# Broadening for the narrow-core vortex run

Hi Nomvula,

Use a full width of 1 µeV, not 5 µeV, if you want separate core levels all the way out to $b=\xi$. The level spacing isn't plotted, but you can get it from the slope of the salmon curve B in panel (d), which is your core of width $\xi/2$.

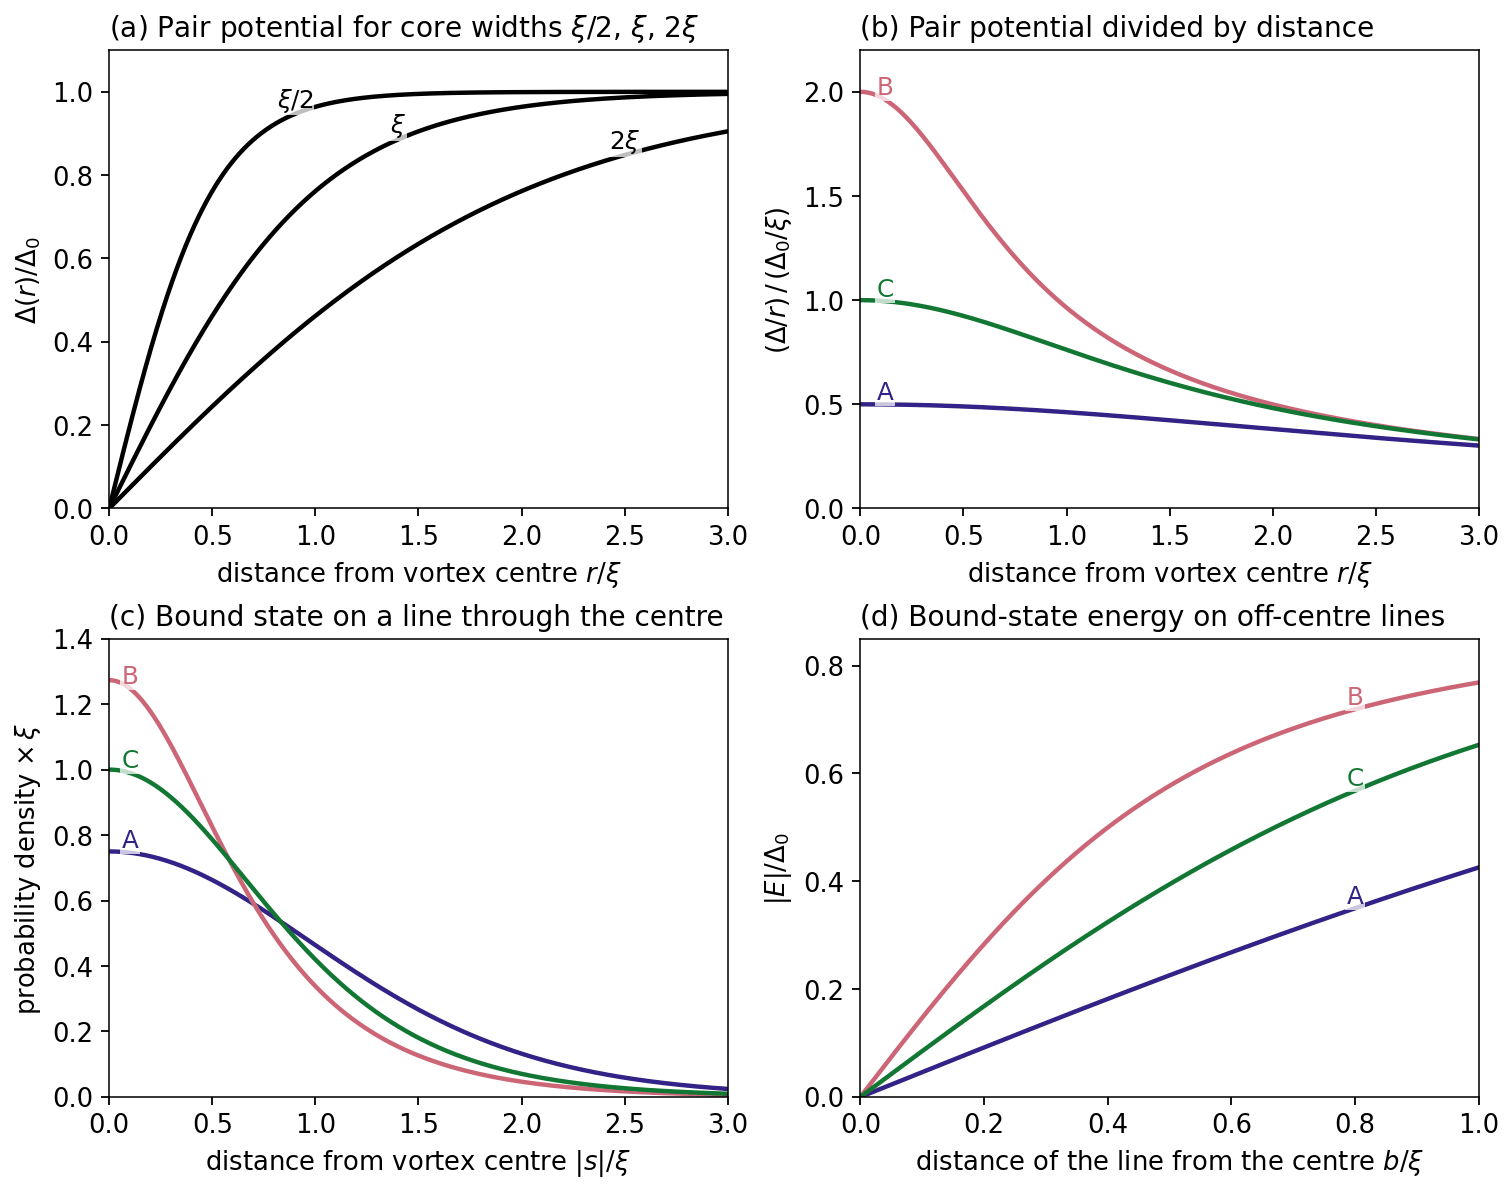

Neighbouring levels differ by one unit of angular momentum, so their lines past the vortex centre are $1/k_F$ apart. The spacing is therefore

$$
\delta E \simeq \frac{\Delta_0}{k_F\xi}\,\frac{d(|E|/\Delta_0)}{d(b/\xi)},\qquad \xi=\frac{\hbar v_F}{\Delta_0}.
$$

With your $\Delta_0=1$ meV and $k_F\xi=100$, the prefactor is 10 µeV. Near the origin B rises by about 0.15 over the first 0.1 in $b/\xi$, which gives 15 µeV. On that number alone, 5 µeV would pass.

Now take the rise of B between $b/\xi=0.8$ and 1.0, divide by 0.2 and multiply by 10 µeV. Your broadening has to stay below that result, and 5 µeV doesn't.

Compare the three curves over the same stretch before you reuse the setting for other cores. The order of the slopes is not the one at the origin: the core with the widest spacing near zero energy needs the finest broadening further out. Panel (a) shows why. At $r=\xi$ the $\xi/2$ profile has almost recovered its full value, so a line that far out misses most of the core, and its level is already bending over below the gap edge.

The curves come from the Andreev equation for a clean two-dimensional s-wave vortex with a prescribed tanh profile. If your self-consistent gap has a different shape, recompute the curve in (d) before fixing the width.

Best,
Mateo